# Critical barrier thickness from threshold data

**Lecturer:** Here are five recessed Schottky gates on a model lattice-matched In0.17Al0.83N/GaN stack. The readings were made up for this exercise and rounded to hundredths of a volt.

| Barrier left, $t$ (nm) | Threshold, $V_{\rm th}$ (V) |
|---:|---:|
| 1.0 | 0.45 |
| 2.0 | -0.06 |
| 3.0 | -0.51 |
| 4.0 | -1.02 |
| 5.0 | -1.47 |

Each voltage has an independent standard uncertainty $u=$ 0.02 V. Take the thicknesses as exact for now. Find the thickness $t_c$ below which the gate is normally-off, meaning $V_{\rm th}>0$, and the net polarisation charge $\sigma>0$ per area at the InAlN/GaN interface.

**Student:** A charged sheet sends half its flux each way. So the barrier field is $\sigma/2\varepsilon$?

**Lecturer:** That holds for an isolated sheet with symmetric surroundings. Here we define threshold by $E_c=E_F$ in the GaN at the interface, with no electron charge yet and zero field in the GaN. The barrier is undoped and free of trapped charge. Gauss's law then sends all the flux towards the gate, so the barrier field has magnitude $\sigma/\varepsilon$, where $\varepsilon$ is the barrier's permittivity.

**Student:** And the signs?

**Lecturer:** Measure electron energy from the GaN Fermi level. At the metal, the barrier's conduction band lies at $q(\phi_B-V)$, with $\phi_B$ the Schottky barrier in volts and $V$ the gate voltage relative to the GaN. Towards the positive sheet it falls by $q\sigma t/\varepsilon$. Crossing into GaN lowers it by the offset $\Delta E_c$. Setting the result to zero gives

$$V_{\rm th}=V_0-Ft,\qquad V_0=\phi_B-\frac{\Delta E_c}{q},\qquad F=\frac{\sigma}{\varepsilon}.$$

With $V_0$ and $F$ independent of $t$, normally-off operation requires

$$t<t_c=\frac{V_0}{F}=\frac{\varepsilon(\phi_B-\Delta E_c/q)}{\sigma}.$$

If $V_0\le 0$, no thickness works.

**Student:** Then I fit a line. With $n=5$, means $\bar t,\bar V$ and $S=\sum_i(t_i-\bar t)^2$, least squares gives

$$F=-\frac{1}{S}\sum_i(t_i-\bar t)V_i,\qquad V_0=\bar V+F\bar t.$$

I get $F=$ 0.480 V/nm and $V_0=$ 0.918 V, hence $t_c=$ 1.91 nm. Can I now quote $\phi_B$?

**Lecturer:** No. Raise $\phi_B$ and $\Delta E_c/q$ by the same amount and every predicted threshold stays put. The data fix their difference.

The plot below shows your fitted line with the five readings against the barrier thickness left. The line crosses zero at $t_c=$ 1.91 nm, with normally-off gates to the left. Extended to $t=0$, it meets the voltage axis at $V_0=$ 0.918 V, which is only the difference $\phi_B-\Delta E_c/q$.

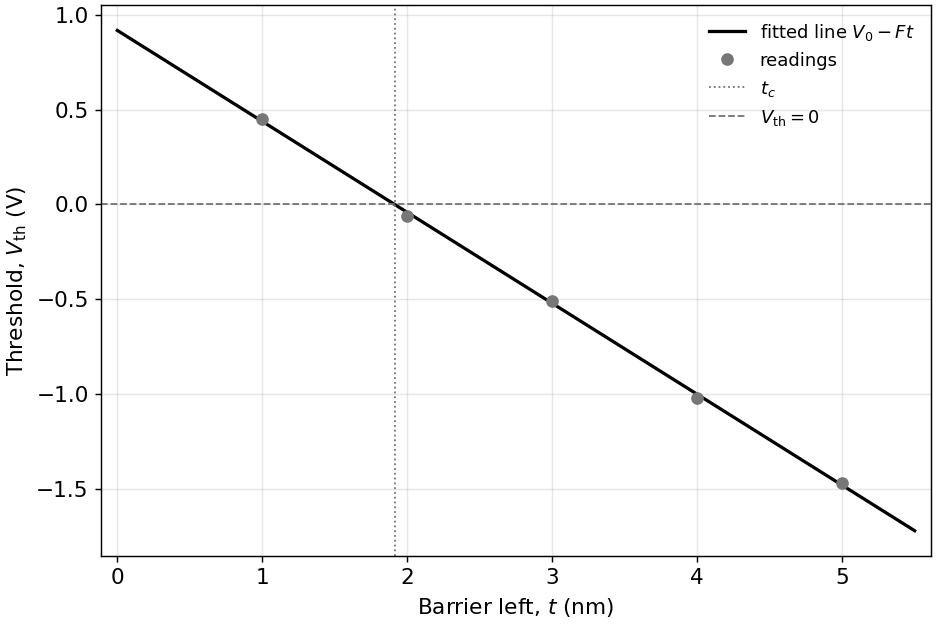

**Student:** By that argument they don't fix $\sigma$ either.

**Lecturer:** Correct: they fix $\sigma/\varepsilon$. For the model barrier, assume a relative permittivity of 10 with an assumed standard uncertainty of 0.5. Then $\sigma=\varepsilon F$ gives $\sigma/q=$ 2.65 × 10¹³ cm$^{-2}$.

**Student:** For the error in $t_c=V_0/F$, I'd add the relative errors of $V_0$ and $F$ in quadrature. That gives 0.050 nm.

**Lecturer:** Those errors are correlated, because $V_0$ contains $F$. Use $\bar V$ and $F$ instead. Their covariance is proportional to $\sum_i(t_i-\bar t)=0$, and their variances are $u^2/n$ and $u^2/S$. Write

$$t_c=\bar t+\frac{\bar V}{F},\qquad \delta t_c=\frac{\delta\bar V}{F}-\frac{\bar V}{F^2}\,\delta F.$$

Since $\bar V/F=t_c-\bar t$, to first order in the errors,

$$u(t_c)=\frac{u}{F}\sqrt{\frac1n+\frac{(t_c-\bar t)^2}{S}}.$$

This gives 0.024 nm, smaller than your estimate.

**Student:** So $\sigma$ must be well known too.

**Lecturer:** Treat the permittivity error as independent of the voltage errors:

$$\left(\frac{u(\sigma)}{\sigma}\right)^2=\left(\frac{u}{F\sqrt S}\right)^2+\left(\frac{u(\varepsilon)}{\varepsilon}\right)^2.$$

The first term's root is 1.3 %, the second's 5.0 %. The permittivity dominates, and $u(\sigma)/q=$ 1.4 × 10¹² cm$^{-2}$.

**Student:** What if the thickness gauge is wrong? Suppose it reads too high by $\delta$ on every sample.

**Lecturer:** Put $t=t_{\rm read}-\delta$ into the line:

$$V_{\rm th}=(V_0+F\delta)-Ft_{\rm read}.$$

The slope survives, so $\sigma$ does too. The fitted $V_0$ rises by $F\delta$ and the fitted $t_c$ by $\delta$. More data with the same offset won't remove that shift.

**Student:** Last objection. The slope is $-F$, so etching too deep must lower the threshold.

**Lecturer:** The slope refers to the thickness left. Etching deeper by $d$ changes $t$ by $-d$, so $\Delta V_{\rm th}=+Fd$. Aim for 1.5 nm with a depth tolerance of ±0.3 nm, and the threshold moves by ±0.144 V.

**Student:** The dangerous case is then etching too little. That leaves 1.8 nm and a threshold of 0.054 V.

**Lecturer:** Still normally-off, with an exact gauge. The remaining distance to $t_c$ is 0.11 nm, more than three times $u(t_c)$.